\section*{Does a poorly stirred corner spoil the steady large-particle count in a filter loop?}

\textbf{Question.} My tank of fumed silica slurry holds a volume $V=0.2$ m$^3$. A pump draws slurry at $Q=400$ cm$^3$/s, sends it through a filter and returns it to the tank. I count the particles above a fixed size, $N$ per volume of slurry. The filter removes a fraction $E$ of them in a single pass, and new ones form at a rate $G$ per tank volume. For a well-mixed tank I use
\begin{equation}
N(t)=N_s+(N_0-N_s)\,e^{-QEt/V},\qquad N_s=\frac{GV}{QE}.
\label{eq:mixed}
\end{equation}
I have just replaced a filter with $E_{\rm old}=0.2$ by one with $E=0.5$, and I take $G=0.1$ per cm$^3$ per second. These three values are assumed. One corner of the tank is stirred badly. Where does ``well-mixed'' enter the formula, and how far off are the steady count and the approach to it?

\bigskip
\textbf{Answer.} Mixing enters at one point: the count at the pump inlet is set equal to the mean count of the tank. If a fraction $s$ of the volume is a quiet zone that exchanges slurry with the rest at a flow $q$, the correction is governed by
\begin{equation}
\varepsilon=\frac{s^2QE}{q}.
\label{eq:eps}
\end{equation}
The steady count at the pump inlet stays at $N_s$. The steady mean of the tank rises by the factor $1+\varepsilon$, and the late approach to the steady state slows by the factor $1-\varepsilon$ to first order. With an assumed quiet fraction $s=0.3$ and an assumed exchange flow $q=300$ cm$^3$/s, your loop has $\varepsilon=0.060$.

\subsection*{Where the assumption enters}

Take $V$, $Q$, $E$ and $G$ as constant in time, and neglect the volume of the pipes and the filter housing. Let $\bar N$ be the mean count in the tank and $N_{\rm out}$ the count at the pump inlet. The pump removes $QN_{\rm out}$ particles per time and the return line brings back $Q(1-E)N_{\rm out}$. The balance for the whole tank is therefore
\begin{equation}
V\frac{d\bar N}{dt}=-QE\,N_{\rm out}+GV .
\label{eq:balance}
\end{equation}
This step uses no mixing, because it counts what crosses the tank boundary and what forms inside. It has two unknowns, however. Setting $N_{\rm out}=\bar N$ closes it and gives \eqref{eq:mixed}, with the rate
\begin{equation}
k=\frac{QE}{V}.
\end{equation}
For your new filter $1/k=16.7$ min.

Equation \eqref{eq:balance} already settles part of the question. In a steady state its left side is zero, so $N_{\rm out}=GV/(QE)$ whatever the flow pattern in the tank. What mixing can change is the mean count, and the path by which the loop gets there.

\subsection*{Two zones in place of one}

Split the tank into an active zone of volume $(1-s)V$ with count $N_1$ and a quiet zone of volume $sV$ with count $N_2$. Each zone is mixed within itself. The pump inlet and the return line both sit in the active zone, so $N_{\rm out}=N_1$. Particles form at the same rate $G$ per volume in both zones, and a flow $q$ passes in each direction between them. Then
\begin{align}
(1-s)V\frac{dN_1}{dt}&=-QE\,N_1+q(N_2-N_1)+G(1-s)V,\label{eq:z1}\\
sV\frac{dN_2}{dt}&=q(N_1-N_2)+GsV.\label{eq:z2}
\end{align}
Their sum is \eqref{eq:balance} with $\bar N=(1-s)N_1+sN_2$. The well-mixed tank is the limit $q\to\infty$.

In the steady state the sum gives $N_1=N_s$, and \eqref{eq:z2} gives the gap between the zones:
\begin{equation}
N_2-N_1=\frac{GsV}{q}=N_s\,\frac{sQE}{q}.
\label{eq:gap}
\end{equation}
The mean lies above $N_1$ by $s$ times this gap, hence
\begin{equation}
\bar N=N_s\left(1+\frac{s^2QE}{q}\right)=N_s(1+\varepsilon).
\label{eq:mean}
\end{equation}
One factor $s$ comes from the particles formed in the quiet zone, which must all leave through the exchange flow. The other is the weight of that zone in the mean. Within the two-zone model \eqref{eq:mean} holds for every $q>0$, without an expansion.

\subsection*{What the filter change starts}

Suppose the loop had reached its steady state with the old filter, and that the change takes no time and leaves $Q$, $G$, $s$ and $q$ as they were. The active zone then starts at
\begin{equation}
N_0=\frac{GV}{QE_{\rm old}} .
\end{equation}
The first form of the gap in \eqref{eq:gap} does not contain $E$, so the gap is the same before the change and in the new steady state. Write $u_1$ and $u_2$ for the excess of each zone over its own new steady count. Both start from the same value,
\begin{equation}
u_1(0)=u_2(0)=\Delta,\qquad \Delta=N_0-N_s .
\end{equation}
The excesses obey \eqref{eq:z1} and \eqref{eq:z2} without the terms in $G$.

With the abbreviations
\begin{equation}
a=\frac{k}{1-s},\qquad \mu=\frac{q}{s(1-s)V},
\end{equation}
a solution proportional to $e^{-\lambda t}$ requires
\begin{equation}
\lambda^2-(a+\mu)\lambda+k\mu=0 .
\label{eq:quad}
\end{equation}
At $\lambda=0$ the left side is $k\mu>0$. At $\lambda=k$ it is $k(k-a)<0$. One root, $\lambda_s$, thus lies between 0 and $k$, and the other, $\lambda_f$, lies above $k$. A quiet zone makes the slow rate smaller than $k$ for any finite $q$.

\subsection*{The first correction}

Now let $q$ be large at fixed $s$, so that $k/\mu$ is small. Rearranging \eqref{eq:quad} for the slow root gives
\begin{equation}
\lambda_s=k-\frac{\lambda_s(a-\lambda_s)}{\mu}.
\end{equation}
Putting $\lambda_s=k$ on the right gives the first order. Since $a-k=ks/(1-s)$, one has $(a-k)/\mu=s^2kV/q=\varepsilon$, and therefore
\begin{equation}
\lambda_s\simeq k(1-\varepsilon).
\label{eq:slow}
\end{equation}
The fast root is $\mu$ to leading order.

The amplitudes follow from the start. Write
\begin{equation}
\frac{u_1}{\Delta}=C\,e^{-\lambda_st}+(1-C)\,e^{-\lambda_ft}.
\label{eq:full}
\end{equation}
At $t=0$ the excesses are equal, so the exchange term vanishes and $du_1/dt=-a\Delta$. This fixes
\begin{equation}
C=\frac{\lambda_f-a}{\lambda_f-\lambda_s}=1-\frac{a-\lambda_s}{\lambda_f-\lambda_s}\simeq1-\varepsilon .
\end{equation}
Inserting both results and expanding at fixed $kt$ gives the corrected form of \eqref{eq:mixed} at the pump inlet:
\begin{equation}
N_1(t)\simeq N_s+\Delta\left\{e^{-kt}\left[1+\varepsilon(kt-1)\right]+\varepsilon\,e^{-\mu t}\right\}.
\label{eq:first}
\end{equation}

The correction changes sign. Once the term in $e^{-\mu t}$ has died away, the inlet count lies below the well-mixed curve for $kt<1$ and above it for $kt>1$. At first the filter works on the smaller active volume and clears it faster. Later the quiet zone feeds its surplus back. Since $(kt-1)e^{-kt}$ has its maximum at $kt=2$, the largest late surplus is $\varepsilon\Delta e^{-2}$.

The scaled time $kt$ runs from 0 to 6 in the plot of the deviation $u_1/\Delta-e^{-kt}$ from the well-mixed curve, with $s=0.3$, $q=300$ cm$^3$/s, $Q=400$ cm$^3$/s and $E=0.5$ held fixed. Both the two-zone solution \eqref{eq:full} and the first order \eqref{eq:first} show an early dip followed by a smaller but longer surplus. The first order makes the dip too shallow and the change of sign slightly too early, but it follows the late surplus closely.

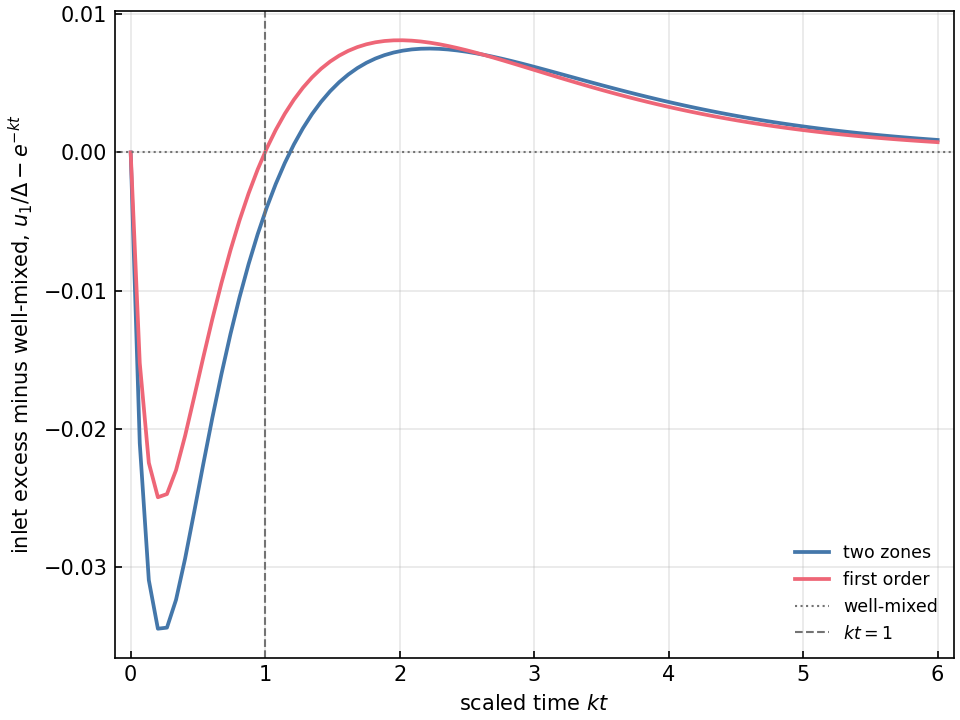

The mean excess follows from \eqref{eq:balance}, which reads $d\bar u/dt=-ku_1$ for the excesses. Integrating from $t$ to infinity gives, to first order,
\begin{equation}
\bar u(t)\simeq\Delta\,e^{-kt}(1+\varepsilon kt).
\end{equation}
It has no early dip: to this order the tank as a whole is cleaned more slowly at every $t>0$.

\subsection*{How large it is in your loop}

The following numbers belong to the model with your assumed $E$, $E_{\rm old}$ and $G$ and my assumed $s$ and $q$. The well-mixed formula takes the count from $N_0=250$ to $N_s=100$ per cm$^3$. With the quiet zone the steady counts are:
\begin{itemize}
\item pump inlet and active zone: 100 per cm$^3$;
\item quiet zone: 120 per cm$^3$;
\item mean of the tank: 106 per cm$^3$.
\end{itemize}
The place of sampling therefore matters. If a sample from the quiet zone is put into $G=N_sQE/V$, the generation rate comes out too large by the factor $1+sQE/q=1.20$.

For the approach, the table lists the remaining fraction $u_1/\Delta$ at the pump inlet. The last column is \eqref{eq:full} with the roots of \eqref{eq:quad} found numerically.

\begin{center}
\begin{tabular}{cccc}
\hline
$kt$ & well-mixed & first order, \eqref{eq:first} & two zones, \eqref{eq:full}\\
\hline
$1/2$ & 0.6065 & 0.5900 & 0.5819\\
1 & 0.3679 & 0.3679 & 0.3636\\
2 & 0.1353 & 0.1435 & 0.1427\\
3 & 0.0498 & 0.0558 & 0.0560\\
\hline
\end{tabular}
\end{center}

In counts, the first-order late surplus at $kt=2$ is 1.2 per cm$^3$.

A waiting time may be the more useful measure. Let $t_f$ be the time at which the inlet excess has fallen to a fraction $f$ of $\Delta$, with $f<1/e$. The term in $e^{-\mu t}$ vanishes faster than any power of $1/q$ at fixed $t>0$, so \eqref{eq:first} gives
\begin{equation}
t_f\simeq\frac1k\left[\ln\frac1f+\varepsilon\left(\ln\frac1f-1\right)\right].
\end{equation}
For $f=0.05$ the well-mixed formula gives 49.9 min. The first correction adds 2.00 min, and the two-zone model without expansion adds 2.09 min. The first correction thus accounts for the delay to within a tenth.

\subsection*{Getting $s$ and $q$ from your own counts}

You can replace my two assumed values by a fit, provided the two-zone model describes your tank. Plot $\ln|N_1-N_s|$ against time after the filter change. Its initial downward slope is $r_0=a=k/(1-s)$, and its late downward slope is $r_\infty=\lambda_s$. With $k=QE/V$ known, the first slope gives
\begin{equation}
s=1-\frac{k}{r_0}.
\end{equation}
Solving \eqref{eq:quad} for $\mu$ then gives
\begin{equation}
q=s(1-s)V\,\frac{r_\infty(r_0-r_\infty)}{k-r_\infty}.
\label{eq:fit}
\end{equation}
For the model loop the ratios are $r_0/k=1.43$ and $r_\infty/k=0.935$. A well-mixed tank has both equal to 1. Insert the fitted $s$ and $q$ into \eqref{eq:eps}, and \eqref{eq:mean} tells you how far the mean count of the tank lies above the count your pump draws.